\section*{Interleaving across unequal layers: the common wear exponent}

Interleaving a codeword across the layers of a three-dimensional charge-trap block lets good layers lend correction capability to bad ones. A simple formula for the endurance gained assumes that the error rates of all layers rise with the same power of the cycle count. This section locates that assumption, replaces it by a gradient of exponents, and evaluates the first correction for a model block of 128 layers.

\subsection*{The result with a common exponent}

Number the layers $j=1,\dots,L$. After $N$ program/erase cycles, layer $j$ has the raw bit error rate
\begin{equation}
e_j(N)=a_j\left(\frac{N}{N_r}\right)^{m},\qquad m>0,
\label{eq:common}
\end{equation}
where $N_r$ is a reference cycle count and $a_j$ is the error rate at $N_r$. Three premises hold throughout:
\begin{itemize}
\item Bit errors are independent, and codewords are so long that the fraction of wrong bits equals its expected value.
\item The decoder succeeds as long as this fraction does not exceed the correction limit $p$.
\item The endurance of the block is the cycle count at which its first codeword reaches the limit.
\end{itemize}

If each codeword lies in a single layer, the layer with the largest coefficient $a_{\max}$ ends the life of the block, at $N_s=N_r(p/a_{\max})^{1/m}$. If each codeword takes an equal number of bits from every layer, its error fraction is the layer average:
\begin{equation}
\frac1L\sum_{j=1}^{L}a_j\left(\frac{N}{N_r}\right)^{m}
=\bar a\left(\frac{N}{N_r}\right)^{m},\qquad
\bar a=\frac1L\sum_{j=1}^{L}a_j .
\label{eq:factor}
\end{equation}
Setting this equal to $p$ gives $N_i=N_r(p/\bar a)^{1/m}$, and the gain is
\begin{equation}
G_0=\frac{N_i}{N_s}=\left(\frac{a_{\max}}{\bar a}\right)^{1/m}.
\label{eq:G0}
\end{equation}

\subsection*{Where the assumption enters}

The common exponent is used in Eq.~(\ref{eq:factor}), where the power of $N$ is taken out of the sum. It is used again in Eq.~(\ref{eq:G0}), where $p$ cancels because both endurances contain it to the same power $1/m$. With unequal exponents, the ratio of the worst error rate to the mean changes during cycling, so a ratio measured at $N_r$ no longer fixes the gain.

\subsection*{A gradient in both coefficient and exponent}

Describe the position of a layer by
\begin{equation}
u_j=\frac{2j-L-1}{L-1},
\end{equation}
which runs from $-1$ at $j=1$ to $+1$ at $j=L$. Let the error rate at $N_r$ be linear in position, and let the exponent be linear too:
\begin{equation}
a_j=\bar a\,(1+g u_j),\qquad m_j=m+\delta u_j,
\qquad 0<g<1,\quad 0\le\delta<m .
\label{eq:gradient}
\end{equation}
Layer $L$ then has both the largest coefficient, $a_{\max}=\bar a(1+g)$, and the largest exponent. Two averages are needed:
\begin{equation}
\frac1L\sum_{j=1}^{L}u_j=0,\qquad
s=\frac1L\sum_{j=1}^{L}u_j^2=\frac{L+1}{3(L-1)} .
\end{equation}

Logarithms make the comparison simple. Write $y=\ln(N/N_r)$ and define the values for a common exponent,
\begin{equation}
Y_s=\frac1m\ln\frac{p}{\bar a(1+g)},\qquad
Y_i=\frac1m\ln\frac{p}{\bar a}.
\end{equation}
Take $p>a_{\max}$, so that every layer is still below the limit at $N_r$ and both values are positive.

\paragraph{Single-layer codewords.} Layer $j$ reaches the limit at $y=\ln(p/a_j)/m_j$. As $j$ rises, the positive numerator falls and the denominator does not fall. Layer $L$ therefore fails first, at
\begin{equation}
y_s=\frac{mY_s}{m+\delta}
=Y_s\left(1-\frac{\delta}{m}\right)+O(\delta^2).
\label{eq:ys}
\end{equation}

\paragraph{Interleaved codewords.} The endurance now follows from
\begin{equation}
\frac1L\sum_{j=1}^{L}(1+gu_j)\,e^{(m+\delta u_j)y_i}=\frac{p}{\bar a}.
\label{eq:full}
\end{equation}
The left side increases with $y_i$, so the solution is unique. Expand $e^{\delta u_jy_i}=1+\delta u_jy_i+O(\delta^2)$. The terms linear in $u_j$ average to zero, and the product of $gu_j$ and $\delta u_jy_i$ leaves
\begin{equation}
e^{my_i}\left[1+\delta g s\,y_i+O(\delta^2)\right]=e^{mY_i}.
\end{equation}
Taking the logarithm and solving to first order gives
\begin{equation}
y_i=Y_i\left(1-\frac{gs\,\delta}{m}\right)+O(\delta^2).
\label{eq:yi}
\end{equation}
The factor $gs$ is the mean of $u_j$ weighted by the error rates at $N_r$. The interleaved codeword thus feels the fraction $gs$ of the exponent excess $\delta$ that the worst layer feels in full.

\paragraph{The corrected gain.} Subtracting Eq.~(\ref{eq:ys}) from Eq.~(\ref{eq:yi}) yields
\begin{equation}
\ln G=\ln G_0+\frac{\delta}{m}\left(Y_s-gs\,Y_i\right)+O(\delta^2),
\qquad G_0=(1+g)^{1/m}.
\label{eq:corrected}
\end{equation}
The correction limit $p$ has returned through $Y_s$ and $Y_i$. Inserting their definitions shows that the first correction raises the gain when
\begin{equation}
\frac{p}{\bar a}>(1+g)^{1/(1-gs)} ,
\label{eq:sign}
\end{equation}
and lowers it when the inequality is reversed.

\subsection*{Size in the model block}

The block has 128 layers. All other parameters are assumed: $m=$ 1.5, $g=$ 0.5, $\delta=$ 0.1, $N_r=$ 1000 cycles, a mean error rate $\bar a$ of 0.05\% at $N_r$, and a correction limit $p$ of 0.5\%. The error rates of the two end layers at $N_r$ differ by a factor of 3, and the exponents run from 1.40 to 1.60.

The ratio $p/\bar a$ is 10, above the threshold of 1.63 from Eq.~(\ref{eq:sign}), so the first correction is positive. The table compares the common exponent, the first-order formulas, and the numerical solution of Eq.~(\ref{eq:full}) with the unexpanded form of Eq.~(\ref{eq:ys}).

\begin{center}
\begin{tabular}{lccc}
\hline
 & Common exponent & First order & Full solution \\
\hline
Single-layer endurance (cycles) & 3542 & 3256 & 3273 \\
Interleaved endurance (cycles) & 4642 & 4562 & 4552 \\
Gain & 1.310 & 1.401 & 1.391 \\
\hline
\end{tabular}
\end{center}

The first correction multiplies the gain by 1.069, an increase of 6.9\%. The full solution gives an increase of 6.1\%. Halving $\delta$ divides the remaining difference in $\ln G$ by 3.9, close to the factor 4 of a remainder that starts at $\delta^2$.

The first-order gain is compared with the full solution as $\delta$ varies, with $L=$ 128, $m=$ 1.5, $g=$ 0.5 and $p/\bar a=$ 10 held fixed. Both curves leave the common-exponent value $G_0$ with the same slope and rise with $\delta$. The first-order curve rises faster and increasingly overestimates the gain.

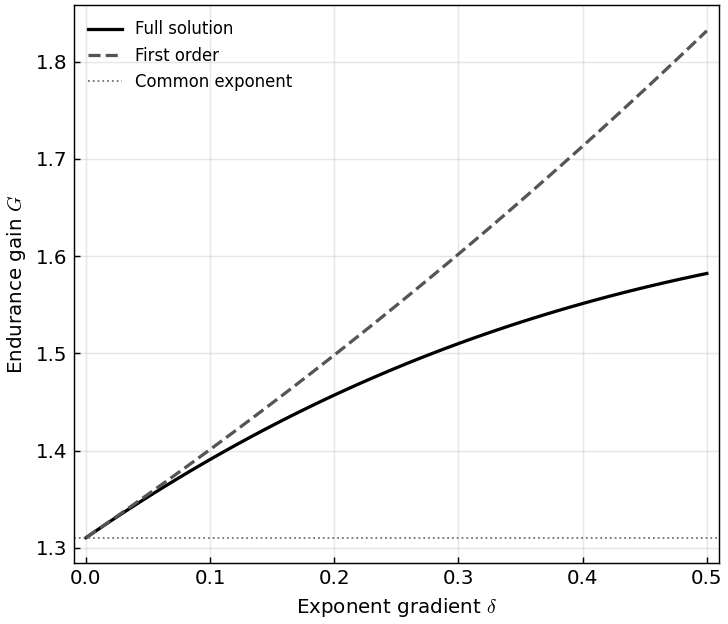

The larger gain does not mean a longer life. Both endurances fall when $\delta$ is introduced; the single-layer endurance falls by the larger factor, and their ratio rises.

\subsection*{Reading the gain at the end of life}

The model also gives a form of the gain that needs no expansion. Layer $L$ reaches $p$ at $N_s$, so its error rate at any cycle count is $e_L(N)=p\,(N/N_s)^{m+\delta}$. Setting $N=N_i$ gives
\begin{equation}
G=\left[\frac{e_L(N_i)}{p}\right]^{1/(m+\delta)} .
\label{eq:eol}
\end{equation}
Since the layer average at $N_i$ equals $p$, the bracket is the worst-to-mean ratio at the interleaved end of life. In the model block this ratio has grown from 1.50 at $N_r$ to 1.70 at $N_i$. Equation~(\ref{eq:eol}) therefore has the same structure as Eq.~(\ref{eq:G0}), with two replacements: the ratio is taken at $N_i$ instead of $N_r$, and the exponent is that of the worst layer. The first replacement raises the gain and the second lowers it; in the model block the first prevails.